Thick-target continuum and the efficiency of an X-ray tube

Conventions. An electron of mass m, charge −e, speed v and kinetic energy T = mv²/2 moves in a target of atomic number Z with n atoms per volume. The abbreviation q = e²/(4πε₀) is used, so that α = q/(ħc) is the fine-structure constant and r = q/(mc²) the classical electron radius. E = ħω is the photon energy, and E₀ = eV is the kinetic energy of an electron incident at tube voltage V. Spectra are energies per unit photon energy, summed over direction and polarisation. Motion is nonrelativistic, and characteristic lines are left out.

Problem 1. Radiation from one encounter

An electron passes a bare nucleus of charge Ze with angular momentum L. Replace its orbit by the parabola with the same L, and find the energy radiated per unit ω.

Solution. With p = L²/(mZq) and a real parameter s, the parabola is

x = p(1 − s²)/2,  y = ps,  distance = p(1 + s²)/2,
t = [L³/(2mZ²q²)] (s + s³/3).

Differentiating twice with respect to t gives the Coulomb acceleration −Zq/m times the position vector over the cube of the distance.

The radiated power is 2q|a|²/(3c³), where a is the acceleration. Define a_ω = ∫ a exp(iωt) dt over all t. Parseval's theorem, with positive and negative frequencies combined, gives

dW/dω = 2q|a_ω|²/(3πc³),  ω > 0.

The velocity vanishes at both ends of the parabola, so integration by parts gives |a_ω| = ω|v_ω|. Put u = ωL³/(2mZ²q²). The velocity components are then

v_ω,x = −p ∫ s exp[iu(s + s³/3)] ds,
v_ω,y = p ∫ exp[iu(s + s³/3)] ds.

The substitution s = u^(−1/3) τ turns these into Airy integrals. With ξ = 2u/3 and the modified Bessel functions K_ν,

∫ exp[iu(s + s³/3)] ds = 2π u^(−1/3) Ai(u^(2/3)) = (2/√3) K_{1/3}(ξ),
∫ s exp[iu(s + s³/3)] ds = −2πi u^(−2/3) Ai′(u^(2/3)) = (2i/√3) K_{2/3}(ξ).

Therefore

dW/dω = [8qω²p²/(9πc³)] [K_{1/3}²(ξ) + K_{2/3}²(ξ)],  ξ = ωL³/(3mZ²q²).

The premise can be put in terms of the eccentricity ε of the true hyperbola, for which ε² − 1 = v²L²/(Z²q²). At ξ = 1 this equals [3mv³/(ωZq)]^(2/3). The parabola is thus the limit ω ≫ mv³/(Zq).

Problem 2. The flat thin-target spectrum

Electrons arrive with all impact parameters b. Find the radiated energy per unit photon energy and per unit path length.

Solution. Since L = mvb, the area element is 2πb db = 2πL dL/(m²v²). From the definition of ξ,

L⁵ dL = 3m²Z⁴q⁴ ξ dξ/ω².

The factor ω² in dW/dω cancels, and the integral over area becomes

∫ (dW/dω) 2πb db = [16Z²q³/(3m²c³v²)] J,
J = ∫₀^∞ ξ [K_{1/3}²(ξ) + K_{2/3}²(ξ)] dξ.

The recurrence relations for K_ν give

d/dξ [ξ K_{1/3} K_{2/3}] = −ξ [K_{1/3}² + K_{2/3}²].

The bracket on the left vanishes at infinity. At small ξ, K_ν → (1/2)Γ(ν)(2/ξ)^ν, so the bracket tends to Γ(1/3)Γ(2/3)/2 = π/√3. Hence J = π/√3.

Division by ħ changes the spectrum from unit ω to unit E. With v² = 2T/m, the energy-weighted cross section is

χ(E,T) = A Z²/T for E ≤ T,  χ = 0 for E > T,
A = 8πα r² mc²/(3√3).

The cut at E = T is energy conservation for one emitted photon, the Duane–Hunt limit. It is imposed on the classical result. Kramers' model also adopts the parabolic limit at every photon energy below the cut. A thin layer dx then radiates nχ dx per electron and per unit photon energy: a flat spectrum of height proportional to Z²/T.

Problem 3. Slowing down

Find the energy loss per path length from collisions with the target's electrons, taken as free and at rest, with Z electrons per atom. Let the projectile path be straight during each collision.

Solution. The transverse impulse at impact parameter b is

Δp = ∫ qb/(b² + v²t²)^(3/2) dt = 2q/(bv).

The struck electron gains Δp²/(2m) = 2q²/(mb²v²). Summation over impact parameters from b₁ to b₂ gives

−dT/dx = nZ ∫ [2q²/(mb²v²)] 2πb db = 4πnZq²Λ/(mv²),  Λ = ln(b₂/b₁).

Take Λ as an assumed constant of the model throughout the slowing down. Then

dT/dx = −nBZ/T,  B = 2πq²Λ.

Integration from T = E₀ at x = 0 yields

T² = E₀² − 2nBZx.

The electron stops after the path length x₀ = E₀²/(2nBZ). Here x is measured along the path, so changes of direction do not alter the formula.

Problem 4. The thick-target spectrum

All electrons stop inside the target. Neglect backscattering, absorption of the emitted photons, and the radiative contribution to dT/dx. Find the spectrum I(E) emitted per incident electron.

Solution. An electron can emit a photon of energy E while T ≥ E. Changing the variable from path length to kinetic energy gives

I(E) = ∫ nχ dx = ∫_E^{E₀} (nAZ²/T) [T/(nBZ)] dT.

The density and both factors of T cancel, leaving

I(E) = K Z (E₀ − E),  0 < E ≤ E₀,
K = A/B = 4α/(3√3 Λ mc²).

One of the two powers of Z in the emission is removed by the stopping power. The straight line in E comes from the range of kinetic energies, E₀ − E, over which emission at E is possible.

K has the dimension of inverse energy, so I(E) is dimensionless, as an energy per unit photon energy must be. The number of photons per unit photon energy is I(E)/E.

Problem 5. Efficiency and the part above a threshold

Find the fraction η of the incident electron energy emitted as continuum. Then find the fraction of that continuum energy carried by photons above a threshold E_c, and the number N of such photons per incident electron.

Solution. The area under the straight line is KZE₀²/2. Division by E₀ gives

η = KZE₀/2 = kZV,
k = eK/2 = 2αe/(3√3 Λ mc²).

For the assumed value Λ = 5, the coefficient is k = 1.1 × 10⁻⁹ V⁻¹.

The area above E_c is KZ(E₀ − E_c)²/2, so its share of the continuum energy is

f = (1 − E_c/E₀)².

For the photon number, divide by E before integrating:

N = KZ ∫_{E_c}^{E₀} (E₀/E − 1) dE
  = KZ [E₀ ln(E₀/E_c) − E₀ + E_c].

At fixed voltage, η and N are both proportional to Z, whereas f is independent of Z and of Λ.

Problem 6. A rhodium tube for fluorescence

A tube with a rhodium anode, Z = 45, runs at 50 kV and 1 mA. The fluorescence to be excited has a model threshold E_c = 10 keV. Use the same assumed Λ = 5. Find the short-wavelength limit, the efficiency, the continuum power, and the rate of photons able to excite the fluorescence. Check the parabolic premise at the incident energy.

Solution. The largest photon energy is E₀ = 50 keV, which corresponds to the wavelength

λ₀ = hc/E₀ = 0.248 Å.

The efficiency is

η = kZV = 0.00247, or 0.247 percent.

The electrical power is VI_t = 50 W, where I_t is the tube current. The continuum power generated in the anode is therefore

P = ηVI_t = 124 mW.

The spectrum at threshold is I(E_c) = 0.00396 per incident electron. It falls linearly from there to zero at E₀. Photons above the threshold carry the fraction f = 0.640 of the continuum energy. Their number per incident electron is N = 0.00400, and their rate is

N I_t/e = 2.50 × 10¹³ s⁻¹.

This is the rate generated in all directions. It counts neither the solid angle of a window nor absorption on the way out, and the characteristic lines of the anode would add to it.

To check the parabola, insert the incident speed v = (2E₀/m)^(1/2) and the hardest photon, ħω = E₀, into the expression from Problem 1. At ξ = 1,

ε² − 1 = [3ħmv³/(E₀Zq)]^(2/3) = 4.03.

This exceeds 1, and it grows as the photon energy is lowered. At the incident energy the condition for the parabolic limit is therefore not met anywhere in the spectrum. The flat thin-target height is there a premise of Kramers' model, not a consequence of the classical orbit. The numerical efficiency and photon rate are results of this model with its assumed Λ.

Within these premises the chain closes:

I(E) = KZ(E₀ − E),  η = kZV.

Doubling the voltage at fixed current doubles η and quadruples the continuum power, because the electrical power doubles as well.

The plot below shows I(E) for the rhodium anode at 25 kV and 50 kV, with Λ = 5 for both. The two lines have the same slope, and doubling the voltage doubles both the intercept at E = 0 and the largest photon energy, so the area under the line is four times as large. The area to the right of the threshold E_c grows by a larger factor.

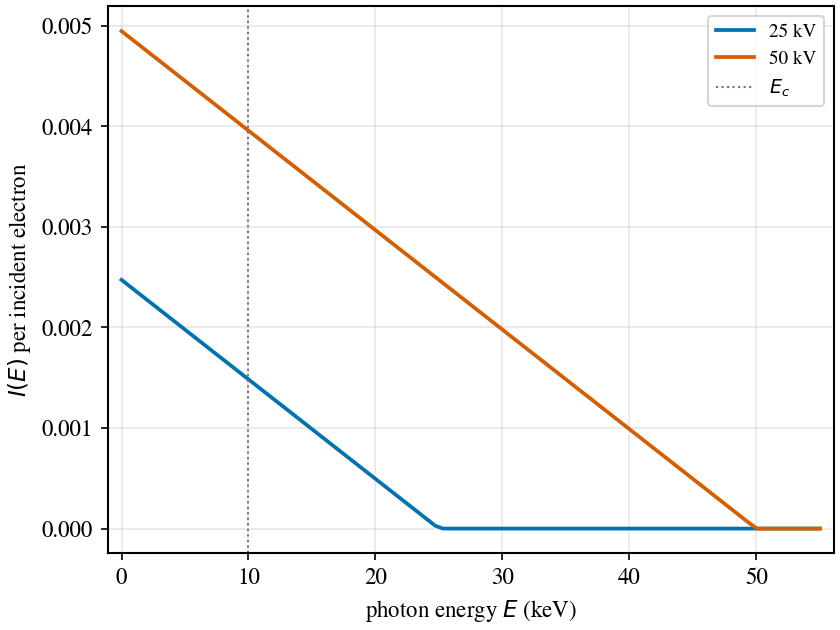

